# The Mott–Schottky line of an n-type Schottky diode, with the electron tail kept

## Premises and conventions

I take a metal contact of area $A$ on an n-type semiconductor that fills $x>0$. The aim is the relation between capacitance $C$ and applied voltage $V$ when the edge of the depletion region is allowed to be gradual. My premises are these.

1. The problem is one-dimensional. The donor density $N$ is uniform, all donors are ionised, and the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is constant. The semiconductor is thick enough for the bulk to be neutral and field-free, so I let it extend to $x\to\infty$.
2. Electrons obey Boltzmann statistics at temperature $T$, and their quasi-Fermi level $E_{Fn}$ is flat from the bulk to the contact.
3. Holes, deep traps and interface charge are left out of the charge balance.
4. The barrier $\Phi_B$, measured from the metal Fermi level to the conduction band edge at the contact, does not depend on $V$.
5. The whole applied voltage drops across the semiconductor region treated here, so there is no series resistance.
6. The alternating test signal is small, and slow enough for the electrons to follow it. The measured capacitance is then the derivative of the stationary charge with respect to voltage.

The charge $q$ is positive, so an electron carries $-q$. The voltage $V$ is that of the metal relative to the semiconductor bulk, which makes forward bias positive and reverse bias negative. The electrostatic potential $\phi(x)$ is zero deep in the bulk.

## Band bending and applied voltage

I first need the link between $V$ and the total band bending $\psi_s=-\phi(0)$.

Let $\zeta=E_C-E_{Fn}$ in the neutral bulk. Its value is fixed by $N$ and $T$. A voltage $V$ on the metal puts the metal Fermi level at $E_{Fm}=E_{Fn}-qV$. The conduction band edge is therefore at $E_{Fn}-qV+\Phi_B$ at the contact, and at $E_{Fn}+\zeta$ in the bulk. Their difference is the band bending:

$$q\psi_s=\Phi_B-\zeta-qV .$$

I define the built-in voltage as the band bending at $V=0$, so that

$$qV_{bi}=\Phi_B-\zeta,\qquad \psi_s=V_{bi}-V .$$

Depletion means $\psi_s>0$, or $V<V_{bi}$. This definition of $V_{bi}$ contains the full potential drop, including the part that falls across the gradual edge.

## Poisson's equation with the electrons left in

With a flat quasi-Fermi level, the electron density follows the potential as $n=N\exp(q\phi/kT)$. It tends to $N$ in the bulk, as neutrality requires. Poisson's equation reads

$$\frac{d^2\phi}{dx^2}=-\frac{q}{\varepsilon}\left(N-Ne^{q\phi/kT}\right).$$

I measure the band bending in thermal units and introduce the Debye length of the bulk electrons:

$$u(x)=-\frac{q\phi(x)}{kT},\qquad L^2=\frac{\varepsilon kT}{q^2N}.$$

Substituting $\phi=-(kT/q)u$ and dividing by $-kT/q$ gives

$$u''=\frac{1-e^{-u}}{L^2}.$$

The boundary values are $u(0)=u_s=q\psi_s/kT$ at the contact, and $u\to0$, $u'\to0$ in the bulk.

The term $e^{-u}$ is the majority-carrier tail. Deleting it inside a sharply bounded layer would give the abrupt depletion model. I keep it.

## First integral

I multiply by $u'$. The left side becomes the derivative of $u'^2/2$, and the right side becomes the derivative of $(u+e^{-u})/L^2$. Integration from $x$ to the bulk, with the boundary values there, gives

$$u'^2=\frac{2F(u)}{L^2},\qquad F(u)=u-1+e^{-u}.$$

The function $F$ vanishes at $u=0$, and its derivative $1-e^{-u}$ is positive for $u>0$. Hence $F>0$ throughout the depleted region, and $u'$ cannot change sign there. Since $u$ falls from $u_s>0$ to zero, I take the negative root:

$$u'=-\frac{\sqrt{2F(u)}}{L}.$$

Near the bulk $F(u)/u^2\to1/2$, so $u'/u\to-1/L$. Both $u$ and $u'$ therefore decay exponentially with $x$. I use this below to drop a boundary term.

## Charge per area

The net positive charge per area in the semiconductor is

$$\sigma=q\int_0^\infty (N-n)\,dx=qN\int_0^\infty(1-e^{-u})\,dx .$$

Poisson's equation turns the integrand into $L^2u''$. The integral is then $-L^2u'(0)$, because $u'$ vanishes in the bulk. With the first integral taken at the contact,

$$\sigma=qNL\sqrt{2F(u_s)} .$$

Written with voltages, this is

$$\sigma^2=2q\varepsilon N\left[\psi_s-\frac{kT}{q}\left(1-e^{-q\psi_s/kT}\right)\right].$$

To check the conversion, I use $q^2N^2L^2=\varepsilon NkT$ and multiply it by $2F(u_s)$. The factor $kT\,u_s$ equals $q\psi_s$, which gives the first term in the bracket. The remaining terms of $F$ give the second.

## Capacitance

The metal carries the charge $-\sigma$ per area. A rise of $V$ lowers $\psi_s$ by the same amount, so

$$C=A\frac{d(-\sigma)}{dV}=A\frac{d\sigma}{d\psi_s}=\frac{qA}{kT}\frac{d\sigma}{du_s}.$$

Since $F'(u)=1-e^{-u}$, the chain rule gives

$$\frac{d\sigma}{du_s}=qNL\,\frac{1-e^{-u_s}}{\sqrt{2F(u_s)}} .$$

The prefactor follows from the definition of $L$: $q^2NL/kT=\varepsilon/L$. Therefore

$$C=\frac{\varepsilon A}{L}\,\frac{1-e^{-u_s}}{\sqrt{2F(u_s)}} .$$

I invert and square, and use $L^2/\varepsilon^2=kT/(q^2\varepsilon N)$:

$$\frac{1}{C^2}=\frac{2}{q\varepsilon NA^2}\,\frac{kT}{q}\,g(u_s),\qquad g(u)=\frac{u-1+e^{-u}}{(1-e^{-u})^2}.$$

No expansion for large band bending has been made so far. The formula holds for every $u_s>0$ under the six premises.

As a test at the other end of the range, I let $u_s\to0$. The numerator of $g$ tends to $u^2/2$ and the denominator to $u^2$, so $g\to1/2$. This gives $C\to\varepsilon A/L$, the capacitance of a layer one Debye length thick.

## The straight line and its remainder

For large $u$ both exponentials in $g$ vanish, and $g$ approaches $u-1$. To control the step, I define the remainder

$$r(u)=g(u)-(u-1).$$

Putting both terms over a common denominator gives

$$r(u)=\frac{e^{-u}\left[2u-1-(u-1)e^{-u}\right]}{(1-e^{-u})^2}.$$

The exponential in front outweighs the linear factor, so $r\to0$ as $u\to\infty$.

I also want the sign of $r$ and its effect on the slope. Differentiating $g$ gives

$$g'(u)=\frac{1}{1-e^{-u}}-\frac{2F(u)e^{-u}}{(1-e^{-u})^3}.$$

Two inequalities place this derivative between zero and one.

- **Upper bound.** The condition $g'<1$ is equivalent to $2F>(1-e^{-u})^2$. The difference $2F-(1-e^{-u})^2$ is zero at $u=0$ and has the derivative $2(1-e^{-u})^2$, which is positive for $u>0$. The condition is met.
- **Lower bound.** The condition $g'>0$ is equivalent to $(1-e^{-u})^2>2Fe^{-u}$. The difference of the two sides is zero at $u=0$ and has the derivative $2Fe^{-u}$, which is positive for $u>0$. This condition is met too.

Thus $r'=g'-1<0$. A decreasing function that tends to zero is positive, so the full curve lies above its asymptote and approaches it steadily as reverse bias grows.

When $u_s$ is large enough for $r(u_s)$ to be dropped against $u_s-1$, I replace $g$ by $u_s-1$. With $u_s=q(V_{bi}-V)/kT$ the result is

$$\boxed{\frac{1}{C^2}=\frac{2}{q\varepsilon NA^2}\left(V_{bi}-V-\frac{kT}{q}\right)}$$

This is the Mott–Schottky line with the majority-carrier tail correction.

## What slope and intercept give

The slope of the line is

$$\frac{d(1/C^2)}{dV}=-\frac{2}{q\varepsilon NA^2},$$

and the donor density follows from it:

$$N=-\frac{2}{q\varepsilon A^2}\left[\frac{d(1/C^2)}{dV}\right]^{-1}.$$

The tail term is a constant at fixed temperature, so it drops out of this derivative.

If I apply the same slope formula to the full curve at one bias, I obtain an apparent density $N/g'(u_s)$. The bounds on $g'$ show that it lies above $N$. It tends to $N$ in deep depletion, where $g'\to1$.

The extrapolated line crosses zero at

$$V_0=V_{bi}-\frac{kT}{q}.$$

To recover the built-in voltage I must therefore add $kT/q$ to the intercept. The barrier then follows from the definition of $V_{bi}$:

$$\Phi_B=qV_0+kT+\zeta .$$

Omitting the correction makes the inferred barrier too low by $kT$.

The intercept has to be reached by extrapolation from deep depletion. At $V=V_0$ the actual band bending is $u_s=1$, where the line gives zero but $g(1)=e^{-1}/(1-e^{-1})^2$ is positive. The full curve does not cross the axis there.

The extrapolation from deep depletion to the intercept is drawn here in scaled form, with $1/C^2$ in units of $2kT/(q^2\varepsilon NA^2)$ against the band bending $u_s$, so that no values of $N$ and $T$ have to be chosen. The full curve joins the line $u_s-1$ at large $u_s$, but levels off towards 1/2 at small $u_s$, while the line runs on to zero at $u_s=1$. The line without the tail correction is parallel to it and reaches zero only at $u_s=0$, which is the shift by $kT/q$ in voltage.

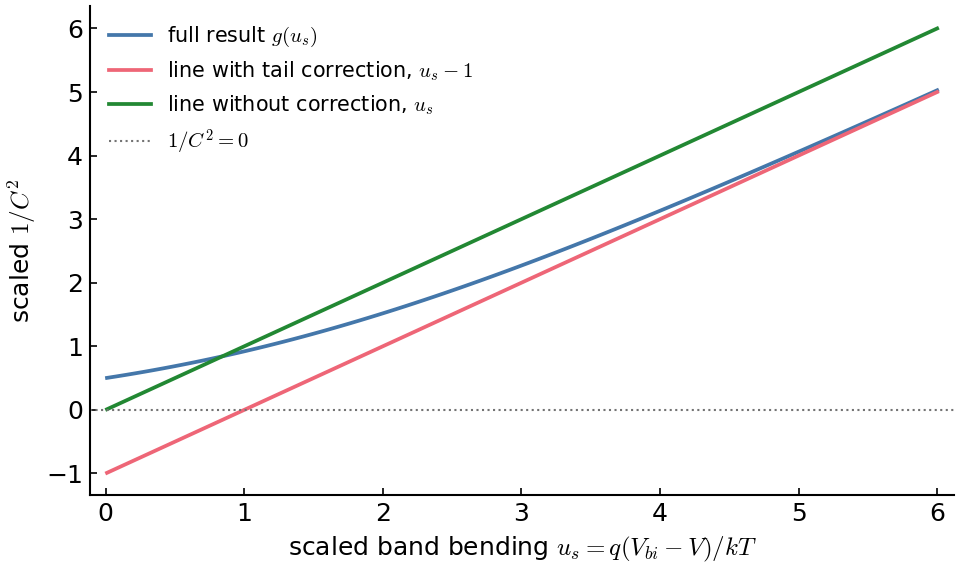

## Where the missing $kT/q$ sits

I can locate the correction in space by comparing the gradual edge with an abrupt one that carries the same charge.

I define a width $W$ by $\sigma=qNW$. The result for $\sigma$ gives $W^2=2L^2F(u_s)$. An abrupt layer of this width, fully depleted for $x<W$ and neutral beyond, would have the potential drop $qNW^2/2\varepsilon$.

For the actual charge, I take the first moment of Poisson's equation and integrate by parts:

$$\int_0^\infty x\,\phi''\,dx=\left[x\phi'\right]_0^\infty-\left[\phi\right]_0^\infty=\phi(0)=-\psi_s .$$

The first bracket vanishes because $\phi'$ decays exponentially. With $\phi''=-q(N-n)/\varepsilon$,

$$\psi_s=\frac{q}{\varepsilon}\int_0^\infty x\,(N-n)\,dx .$$

The potential drop is thus set by the first moment of the charge. I subtract the drop of the abrupt layer:

$$\psi_s-\frac{qNW^2}{2\varepsilon}=\frac{kT}{q}\left[u_s-F(u_s)\right]=\frac{kT}{q}\left(1-e^{-u_s}\right).$$

Here I used $qNL^2/\varepsilon=kT/q$. In deep depletion the difference tends to $kT/q$.

The sign has a direct reading. Electrons present at $x<W$ reduce the positive charge there. At $x>W$ the density $n$ is below $N$, which leaves positive charge that the abrupt layer lacks. The two changes cancel in total charge, by the definition of $W$, but they move positive charge away from the contact. This is a dipole layer, and its potential drop is the term above.

The dipole also shows why the line shifts without turning. In deep depletion its potential drop no longer depends on $V$, so

$$\psi_s=\frac{\sigma^2}{2q\varepsilon N}+\frac{kT}{q}.$$

Differentiating with respect to $\sigma$ gives $A/C=\sigma/(q\varepsilon N)$. Squaring this and replacing $\sigma^2$ by $2q\varepsilon N(\psi_s-kT/q)$ returns the boxed line.

## A second route through the balance of forces

I check the charge formula once more without using the scaled variable. Let $E=-\phi'$ be the field. Gauss's law gives $\varepsilon E'=q(N-n)$, so

$$\frac{d}{dx}\left(\frac{\varepsilon E^2}{2}\right)=qNE-qnE .$$

The Boltzmann relation gives $kT\,n'=qn\phi'=-qnE$. The electric force on the electrons is thus balanced by the gradient of their pressure $nkT$. Inserting this,

$$\frac{d}{dx}\left(\frac{\varepsilon E^2}{2}\right)=-qN\phi'+kT\,n' .$$

I integrate from the contact to the bulk. The field vanishes in the bulk, $\phi$ rises by $\psi_s$, and $n$ rises from its contact value $n_s$ to $N$:

$$\frac{\varepsilon E_s^2}{2}=qN\psi_s-kT(N-n_s).$$

With $\sigma=\varepsilon|E_s|$ and $n_s=Ne^{-u_s}$, this is the earlier expression for $\sigma^2$. The correction is the electron pressure difference between bulk and contact. In deep depletion $n_s/N\to0$, and that difference becomes $NkT$. Dividing it by $qN$ gives the shift $kT/q$.

## Numerical illustration: Ti on n-type Si

I apply the result to a model of a Ti contact on n-type Si with $N=$ 10¹⁶ cm⁻³ at 300 K. The static dielectric constant of Si is 11.7 (compiled value, Ioffe Institute, 300 K). I assume a contact area of 1 mm² and an assumed built-in voltage of 0.3 V. The capacitances and voltages below belong to this model diode.

The thermal voltage is $kT/q=$ 25.9 mV, and the Debye length is $L=$ 40.9 nm. At zero bias the scaled band bending is $u_s=$ 11.6.

I evaluate the full formula, with $g(u_s)$, at three values of the reverse bias $V_R=-V$. The last column is the equivalent plate spacing $\varepsilon A/C$.

| $V_R$ (V) | $C$ (pF) | $1/C^2$ (nF⁻²) | $\varepsilon A/C$ (nm) |
|---|---|---|---|
| 0 | 550 | 3.30 | 188 |
| 1 | 255 | 15.4 | 406 |
| 4 | 139 | 51.5 | 743 |

At zero bias the full value of $1/C^2$ exceeds that of the straight line by a fraction 1.9 × 10⁻⁵. The apparent density from the local slope there is above $N$ by 0.018 %. The abrupt model without the tail term would give 526 pF at zero bias, which is below the full result.

Now I treat the last two rows as data and draw a line through them. With $S$ the increase of $1/C^2$ per volt of reverse bias,

$$S=\frac{y_2-y_1}{V_{R2}-V_{R1}},\qquad N=\frac{2}{q\varepsilon A^2S},\qquad V_0=\frac{y_1}{S}-V_{R1},$$

where $y=1/C^2$. The numbers are $S=$ 12.0 nF⁻² V⁻¹, $N=$ 1.00 × 10¹⁶ cm⁻³ and $V_0=$ 0.274 V.

The slope returns the doping that was put in. The intercept lies below the assumed built-in voltage by 25.9 mV, which is 8.62 % of it. Adding $kT/q$ gives $V_{bi}=$ 0.300 V and restores the value of the model.